# Predicting how an admittance signal responds to changed test conditions

## Question

A model Cu(In,Ga)Se₂ thin-film cell is measured at 200 K and angular frequency 6 × 10⁴ s⁻¹. The made-up reading is

$$S\equiv-\omega\frac{dC}{d\omega}$$

with the value 0.05 nF/cm², where $C$ is capacitance per unit area. How does $S$ respond to each of these changes, made separately from the same starting point?

1. The angular frequency rises to 6 × 10⁵ s⁻¹.
2. The temperature rises to 250 K.
3. The temperature rises to 250 K, and the frequency is retuned to keep the same demarcation energy.
4. The total potential drop rises to 0.9 V at fixed layer width.
5. The layer width rises to 1000 nm at fixed potential drop.

## Model and conventions

The p-type absorber contains a layer of fixed width $W$ with linear band bending. Position $x=0$ is the edge next to the hole reservoir, and $x=W$ is the window side. The total potential drop $V$ is positive. Trap energy $E$ is measured upward from the local valence band edge, and $N_t(E)$ is the trap density per unit volume and energy.

The starting point uses assumed values $V=$ 0.6 V and $W=$ 500 nm. The hole quasi-Fermi level is flat across the layer and lies an assumed $E_0=$ 0.1 eV above the valence band edge at $x=0$. The trap density is taken as independent of energy, and $E_0$ as independent of temperature and voltage. Trap charge is treated to first order, so it does not alter the linear band bending. The capacitance without traps, $C_g$, is independent of frequency.

The hole emission rate is $\nu_0e^{-E/kT}$, with an assumed prefactor $\nu_0=$ 10¹¹ s⁻¹ at 200 K. For a temperature-independent capture cross-section, thermal velocity contributes $T^{1/2}$ and the effective density of states $T^{3/2}$. Hence $\nu_0\propto T^2$.

## From trap charge to density

**Step 1: locate the responding traps.** The quasi-Fermi level lies $E_0+qVx/W$ above the local valence band edge. It therefore crosses trap energy $E$ at the fractional position

$$\lambda(E)=\frac{x_E}{W}=\frac{E-E_0}{qV}.$$

**Step 2: find their capacitance.** A small voltage $\delta V$ across the layer changes the local potential by $\lambda\,\delta V$. In a slice $dx$, the trapped charge per area changes by $-q^2N_t\lambda\,\delta V\,dx$. With the boundary potentials held fixed, a charge sheet $\sigma$ at $x_E$ induces $-\lambda\sigma$ on the window side. The weight $\lambda$ thus enters twice:

$$dC=q^2N_t\lambda^2dx=\frac{qW}{V}\lambda^2N_t\,dE.$$

**Step 3: add the frequency response.** At the crossing, a trap with unit degeneracy factor is half occupied, so capture and emission rates are equal. Their sum, $2\nu_0e^{-E/kT}$, is the relaxation rate. The model assigns this rate to all traps of energy $E$. Equating it to $\omega$ defines the demarcation energy

$$E_\omega=kT\ln\frac{2\nu_0}{\omega}.$$

With $y=e^{(E-E_\omega)/kT}$, the capacitance is

$$C(\omega)=C_g+\frac{qW}{V}\int_{E_0}^{E_0+qV}\frac{\lambda^2N_t}{1+y^2}\,dE.$$

Differentiation gives

$$S=\frac{qW}{V}\int_{E_0}^{E_0+qV}\lambda^2N_t\frac{2y^2}{(1+y^2)^2}\,dE.$$

The last fraction peaks at $E_\omega$, and its area over all energies is $kT$. When $\lambda^2N_t$ varies slowly across this peak and the integration limits lie far outside it,

$$\boxed{N_t(E_\omega)=-\frac{V}{qW\lambda^2(E_\omega)}\frac{\omega}{kT}\frac{dC}{d\omega}}$$

Here $N_t$ is per joule if $kT$ is in joules. Replacing both weights by 1 would leave the prefactor $V/(qW)$ and multiply the inferred density by $\lambda^2$, which is 0.0701 at the starting point.

For predictions, the same result reads

$$S=\frac{qW\,kT}{V}\lambda^2(E_\omega)N_t.$$

## Reason before calculating

**Higher frequency: the signal falls.** The demarcation energy decreases, so the crossing moves toward the hole reservoir. Both the local alternating voltage and the induced charge at the window side become smaller.

**Higher temperature: the signal rises.** The peak covers a wider energy interval, so more traps contribute. The demarcation energy also rises, moving the crossing toward the window and increasing $\lambda^2$.

**Higher temperature at fixed demarcation energy: the signal rises less.** Retuning the frequency keeps $\lambda$ fixed. The wider energy interval remains, giving $S\propto T$.

**Larger potential drop: the signal falls steeply.** With a steeper band slope, the quasi-Fermi level crosses each trap-energy interval within a thinner slice, which contributes $1/V$. The crossing also moves toward the reservoir, so $\lambda^2$ contributes $1/V^2$. Together, $S\propto V^{-3}$.

**Wider layer: the signal rises in proportion.** The fractional crossing position is unchanged, while the quasi-Fermi level crosses each trap-energy interval within a thicker slice. Hence $S\propto W$.

## Calculate the changes

At the starting point, $E_\omega=$ 0.259 eV and $\lambda=$ 0.265. The crossing lies 132 nm from the reservoir edge. The reading gives

$N_t=$ 3.10 × 10¹⁵ eV⁻¹ cm⁻³.

This density belongs to the model and is held constant in every prediction.

Step 3 gives the signal as a function of frequency, plotted here from its prediction formula at 200 K and 250 K, with $V=$ 0.6 V, $W=$ 500 nm, $E_0$ and $N_t$ held fixed. The signal falls with rising frequency at both temperatures, and the warmer curve lies higher throughout. The vertical lines mark the starting frequency and those of changes 1 and 3: retuning along the warmer curve removes most, but not all, of the rise caused by heating.

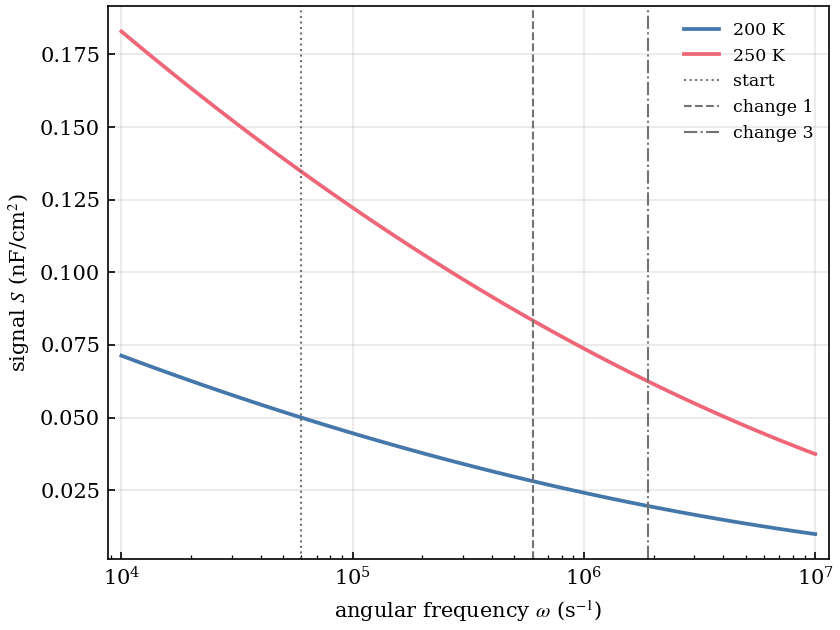

For change 1, the demarcation energy shifts by $-kT\ln(\omega_1/\omega_0)$, or −39.7 meV. The signal ratio is the square of the ratio of the two values of $E_\omega-E_0$:

$$\frac{S_1}{S_0}=\left(\frac{E_{\omega,1}-E_0}{E_{\omega,0}-E_0}\right)^2.$$

For change 2, the prefactor becomes 1.56 × 10¹¹ s⁻¹. The wider energy interval multiplies the signal by 1.25, and the new crossing position multiplies it by 2.15.

For change 3, the required angular frequency follows from the demarcation condition:

$$\omega_3=2\nu_0(T_1)e^{-E_{\omega,0}/kT_1}.$$

Its value is 1.89 × 10⁶ s⁻¹.

For changes 4 and 5, the demarcation energy stays at its starting value. The ratios follow directly from $V^{-3}$ and $W$.

| Condition | $E_\omega$ (eV) | $\lambda$ | $S$ (nF/cm²) | $S/S_0$ |
|---|---:|---:|---:|---:|
| Starting point | 0.259 | 0.265 | 0.05 | 1 |
| 1. Higher frequency | 0.219 | 0.199 | 0.0281 | 0.563 |
| 2. Higher temperature | 0.333 | 0.389 | 0.135 | 2.69 |
| 3. Higher temperature, retuned | 0.259 | 0.265 | 0.0625 | 1.25 |
| 4. Larger potential drop | 0.259 | 0.177 | 0.0148 | 0.296 |
| 5. Wider layer | 0.259 | 0.265 | 0.100 | 2 |

Direct numerical integration of the expression for $S$ includes the finite peak width and both energy limits. Its largest relative difference from the formula over the six conditions is 1.7 %.

## Answer

The signal falls for changes 1 and 4 and rises for changes 2, 3 and 5. None of these responses requires a different trap density: they follow from the energy interval sampled, the thickness of the slice in which the quasi-Fermi level crosses that interval, and the position of the crossing.